Dear colleague,

The current that reaches the chip behind a board suppressor follows from Kirchhoff's two laws, and its safe value fixes the least resistance that your ferrite must present during the pulse. I set this out as a problem for the audio connector of a phone and then solve it.

## Problem

A discharge forces a rectangular current pulse of height $I = 30\ \mathrm{A}$ and duration $t_p = 30\ \mathrm{ns}$ into one signal contact of the connector. Two paths lead from this contact to ground. One is the board suppressor. The other is a series ferrite followed by the protection clamp at the pin of the audio chip. All values in the table are assumed parameters of a model circuit, so the results belong to that model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Suppressor threshold | $V_t$ | 8 V |
| Suppressor slope resistance | $R_t$ | 0.4 Ω |
| Chip clamp threshold | $V_c$ | 4 V |
| Chip clamp slope resistance | $R_c$ | 1 Ω |
| Pulse resistance of the ferrite | $R_s$ | 10 Ω |
| Safe chip current for this pulse duration | $I_{\rm safe}$ | 2 A |

I take the following premises.

- Voltages are measured from a common ground of zero impedance, and currents count positive from the contact towards ground. The source delivers $I$ whatever the contact voltage $V$ is.
- The suppressor carries no current for $V \le V_t$. Above its threshold it obeys $V = V_t + R_t I_t$, where $I_t$ is its current.
- The clamp carries no current while the pin voltage $V_p$ is at or below $V_c$. Above that it obeys $V_p = V_c + R_c I_c$, where $I_c$ is the chip current. Neither device snaps back to a lower voltage.
- The pulse resistance is the voltage across the ferrite divided by the current through it during the pulse. It is constant in parts 1 to 4.
- The circuit has no capacitance, and no inductance apart from the one added in part 6. The audio circuit behind the pin draws no current.
- The chip counts as safe if $I_c \le I_{\rm safe}$ throughout the pulse.

The questions are these.

1. Derive the chip current and the range of $I$ in which the suppressor conducts.
2. Find the currents, voltages and powers with the ferrite, and the chip current with the ferrite replaced by a short.
3. Find the least safe pulse resistance, and the largest pulse that the given ferrite allows.
4. Repeat the safety check when each of $V_t$, $R_t$, $V_c$, $R_c$ and $R_s$ has an independent, assumed tolerance of ±10 %.
5. Let the pulse resistance depend on the current. At which current must you measure it? Apply the answer to the law $R_s/(1 + I_c/I_0)$, with an assumed $I_0 = 3\ \mathrm{A}$.
6. Return to a constant $R_s$ and put an inductance $L$ in parallel with it, carrying no current at the start. How large must $L$ be to keep the chip safe until the pulse ends?

## Solution

### 1. Division of the current

The current law at the contact reads $I = I_t + I_c$. The ferrite and the clamp carry the same current, so a conducting chip path has $V = V_c + (R_s + R_c) I_c$. The total current at a contact voltage $V$ is therefore

$$
I = \max\left(0, \frac{V - V_t}{R_t}\right) + \max\left(0, \frac{V - V_c}{R_s + R_c}\right). \tag{1}
$$

Our data have $V_t > V_c$, so the chip path opens first. Above $V_c$ the right side of (1) is continuous and rises strictly and without bound, so each positive $I$ belongs to one value of $V$.

When both paths conduct, the voltage law equates their voltages:

$$
V_t + R_t (I - I_c) = V_c + (R_s + R_c) I_c .
$$

Collecting the terms in $I_c$ gives the residual chip current,

$$
I_c = \frac{V_t - V_c + R_t I}{R_t + R_s + R_c}. \tag{2}
$$

The suppressor takes the rest:

$$
I_t = I - I_c = \frac{(R_s + R_c) I - (V_t - V_c)}{R_t + R_s + R_c}. \tag{3}
$$

The derivation requires $I_t \ge 0$. By (3), this means

$$
I \ge I_{\rm on} = \frac{V_t - V_c}{R_s + R_c}. \tag{4}
$$

Below $I_{\rm on}$ the suppressor is off and $I_c = I$. At $I_{\rm on}$ the two expressions for $I_c$ agree. Above it, the chip receives the fraction $R_t/(R_t + R_s + R_c)$ of each further increment of current.

For the later parts I introduce

$$
E = V_t - V_c + R_t I, \qquad R_0 = R_t + R_c .
$$

With $V_s$ for the voltage across the ferrite, the voltage law becomes

$$
E = R_0 I_c + V_s . \tag{5}
$$

While both devices conduct, the ferrite thus sees a source of voltage $E$ and internal resistance $R_0$. Equation (5) makes no use of the ferrite's own law, and $V_s = R_s I_c$ turns it back into (2).

### 2. Currents, voltages and powers

I first check the range with (4):

$$
I_{\rm on} = \frac{8\ \mathrm{V} - 4\ \mathrm{V}}{10\ \Omega + 1\ \Omega} = 0.364\ \mathrm{A}.
$$

The pulse exceeds this, so (2) applies. The driving voltage is

$$
E = 8\ \mathrm{V} - 4\ \mathrm{V} + (0.4\ \Omega)(30\ \mathrm{A}) = 16\ \mathrm{V},
$$

and $R_0 = 1.40\ \Omega$. Hence

$$
I_c = \frac{16\ \mathrm{V}}{1.40\ \Omega + 10\ \Omega} = 1.40\ \mathrm{A}.
$$

This is 4.68 % of the pulse and lies below $I_{\rm safe}$. Each element's law now gives its voltage, and voltage times current gives its power.

| Element | Current (A) | Voltage (V) | Power (W) |
|---|---|---|---|
| Suppressor | 28.6 | 19.4 | 555.9 |
| Ferrite | 1.40 | 14.0 | 19.7 |
| Chip clamp | 1.40 | 5.40 | 7.6 |

The voltages of ferrite and clamp add up to that of the suppressor. The three powers add up to the power delivered by the source, $VI = 583.2\ \mathrm{W}$.

With the ferrite replaced by a short, (4) gives $I_{\rm on} = 4\ \mathrm{A}$, so the suppressor still conducts. The chip current becomes

$$
I_{\rm short} = \frac{E}{R_0} = \frac{16\ \mathrm{V}}{1.40\ \Omega} = 11.4\ \mathrm{A},
$$

which is 5.71 times the safe value. In this model the suppressor without a series element fails to protect the chip.

### 3. The least pulse resistance

The current (2) falls as $R_s$ grows. Setting $I_c = I_{\rm safe}$ and solving for $R_s$ therefore gives a lower bound:

$$
R_{s,\min} = \frac{E}{I_{\rm safe}} - R_0 = \frac{V_t - V_c + R_t (I - I_{\rm safe})}{I_{\rm safe}} - R_c . \tag{6}
$$

Here I require $I > I_{\rm safe}$. The suppressor then carries the positive current $I - I_{\rm safe}$ at the bound, which justifies the use of (2). If $I \le I_{\rm safe}$, or if (6) is zero or negative, the chip is safe without series resistance. For our data,

$$
R_{s,\min} = \frac{16\ \mathrm{V}}{2\ \mathrm{A}} - 1.40\ \Omega = 6.60\ \Omega .
$$

You can read the same result from the voltages. With the chip at its limit, the contact stands at $V_t + R_t(I - I_{\rm safe}) = 19.2\ \mathrm{V}$ and the pin at $V_c + R_c I_{\rm safe} = 6\ \mathrm{V}$. The ferrite must take up the difference, 13.2 V, while passing 2 A.

Solving (2) for $I$ instead, again at $I_c = I_{\rm safe}$, gives the largest allowed pulse:

$$
I_{\max} = I_{\rm safe} + \frac{(R_s + R_c) I_{\rm safe} - (V_t - V_c)}{R_t}. \tag{7}
$$

This holds for $I_{\rm safe} \ge I_{\rm on}$, which our data satisfy, and yields

$$
I_{\max} = 2\ \mathrm{A} + \frac{22\ \mathrm{V} - 4\ \mathrm{V}}{0.4\ \Omega} = 47\ \mathrm{A}.
$$

### 4. Tolerances

Write $R_\Sigma = R_t + R_s + R_c$. Differentiating (2) and using (3) gives

$$
\frac{\partial I_c}{\partial V_t} = -\frac{\partial I_c}{\partial V_c} = \frac{1}{R_\Sigma}, \qquad
\frac{\partial I_c}{\partial R_t} = \frac{I_t}{R_\Sigma}, \qquad
\frac{\partial I_c}{\partial R_s} = \frac{\partial I_c}{\partial R_c} = -\frac{I_c}{R_\Sigma}.
$$

These derivatives keep their signs as long as both paths conduct. Over the tolerance range $V_t$ stays above $V_c$, and the largest $I_{\rm on}$ is 0.525 A, below $I$, so both paths do conduct. The worst case therefore has $V_t$ and $R_t$ at their upper limits and $V_c$, $R_c$ and $R_s$ at their lower limits. There $E = 18.4\ \mathrm{V}$ and $R_0 = 1.34\ \Omega$, and

$$
I_c = \frac{18.4\ \mathrm{V}}{1.34\ \Omega + 9\ \Omega} = 1.78\ \mathrm{A}.
$$

The chip remains safe. At this corner (6) demands an actual pulse resistance of at least 7.86 Ω. Allowing for the ferrite's own tolerance, you need a nominal value of at least 8.73 Ω.

### 5. A pulse resistance that depends on current

I return to the nominal data and let the ferrite voltage be any continuous, increasing function $V_s(x)$ of its current $x$, with $V_s(0) = 0$. By (5), the chip current is the zero of

$$
g(x) = R_0 x + V_s(x) - E ,
$$

which rises strictly with $x$. We have $g(0) = -E < 0$, and $g(I) > 0$ because $R_0 I > E$ for our data. The zero thus lies between $0$ and $I$, where both devices conduct.

Since $g$ rises, the condition $I_c \le I_{\rm safe}$ is equivalent to $g(I_{\rm safe}) \ge 0$. Dividing by $I_{\rm safe}$ gives

$$
\frac{V_s(I_{\rm safe})}{I_{\rm safe}} \ge \frac{E}{I_{\rm safe}} - R_0 = R_{s,\min}. \tag{8}
$$

The bound (6) therefore carries over, and one reading decides the matter. Measure the ferrite at the safe chip current, 2 A, and compare the ratio of voltage to current with $R_{s,\min}$.

The plot compares the voltage $E - R_0 x$ that the circuit offers the ferrite at $I = 30\ \mathrm{A}$ with the voltages of three ferrites: one with the constant $R_s = 10\ \Omega$, one with the constant $R_{s,\min} = 6.60\ \Omega$, and one with the assumed law and $I_0 = 3\ \mathrm{A}$. Each crossing with the falling line gives a chip current, which is 1.40 A for the first ferrite and exactly $I_{\rm safe}$ for the second. The third starts as steeply as the first but bends below the second before it reaches $I_{\rm safe}$, so its crossing lies on the unsafe side.

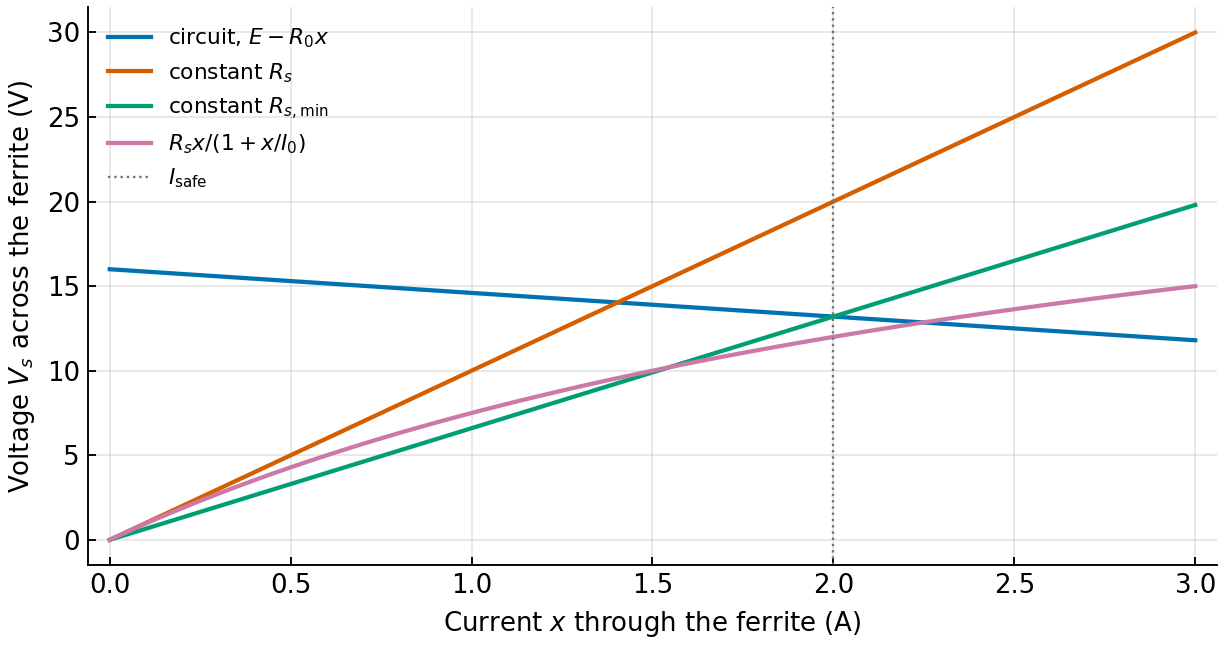

The assumed law has $V_s(x) = R_s x/(1 + x/I_0)$, which meets the premises on $V_s$. At the safe current its pulse resistance is

$$
\frac{10\ \Omega}{1 + (2\ \mathrm{A})/(3\ \mathrm{A})} = 6\ \Omega .
$$

This is below $R_{s,\min}$, so the ferrite fails although its resistance at small current exceeds the bound. To find the chip current, multiply $g(I_c) = 0$ by $I_0 + I_c$:

$$
R_0 I_c^2 + B I_c - E I_0 = 0, \qquad B = (R_0 + R_s) I_0 - E = 18.2\ \mathrm{V}.
$$

The positive root is

$$
I_c = \frac{\sqrt{B^2 + 4 R_0 E I_0} - B}{2 R_0} = 2.25\ \mathrm{A},
$$

which exceeds $I_{\rm safe}$, in agreement with (8). For $R_s > R_{s,\min}$, solving (8) for $I_0$ shows that a ferrite with this law passes when

$$
I_0 \ge \frac{I_{\rm safe} R_{s,\min}}{R_s - R_{s,\min}} = 3.88\ \mathrm{A}.
$$

### 6. A pulse resistance that falls with time

With the inductance in parallel, $I_c = V_s/R_s + I_L$ and $L\, dI_L/dt = V_s$, where $I_L$ is the current in the inductance. Differentiating the first relation and inserting $V_s = E - R_0 I_c$ from (5) gives

$$
\left(1 + \frac{R_0}{R_s}\right) \frac{dI_c}{dt} = \frac{E - R_0 I_c}{L}.
$$

At the start $I_L = 0$, so the chip current begins at the value found in part 2, which I now call $I_1 = E/(R_0 + R_s)$. The solution is

$$
I_c(t) = I_{\rm short} - (I_{\rm short} - I_1)\, e^{-t/\tau}, \qquad \tau = L\left(\frac{1}{R_0} + \frac{1}{R_s}\right). \tag{9}
$$

The current rises from $I_1$ towards $I_{\rm short}$. Because $I_{\rm short} < I$, the suppressor conducts throughout the pulse and (5) remains valid. Within the pulse the chip current is largest at $t_p$. Our data have $I_1 < I_{\rm safe} < I_{\rm short}$, so the condition $I_c(t_p) \le I_{\rm safe}$ becomes

$$
L \ge L_{\min} = \frac{R_0 R_s}{R_0 + R_s}\, \frac{t_p}{\Lambda}, \qquad \Lambda = \ln \frac{I_{\rm short} - I_1}{I_{\rm short} - I_{\rm safe}} = 0.0613.
$$

With $1\ \Omega\,\mathrm{ns} = 1\ \mathrm{nH}$,

$$
L_{\min} = \frac{(1.23\ \Omega)(30\ \mathrm{ns})}{0.0613} = 601\ \mathrm{nH}.
$$

By (5), the pulse resistance at any instant is $V_s/I_c = E/I_c - R_0$, and it falls as the chip current rises. For $L = L_{\min}$ it starts at 10 Ω and reaches $R_{s,\min}$ just as the pulse ends. When you read the pulse resistance of such a ferrite in this circuit, take it at the end of the pulse: the chip is safe at 30 A if that reading is at least 6.60 Ω.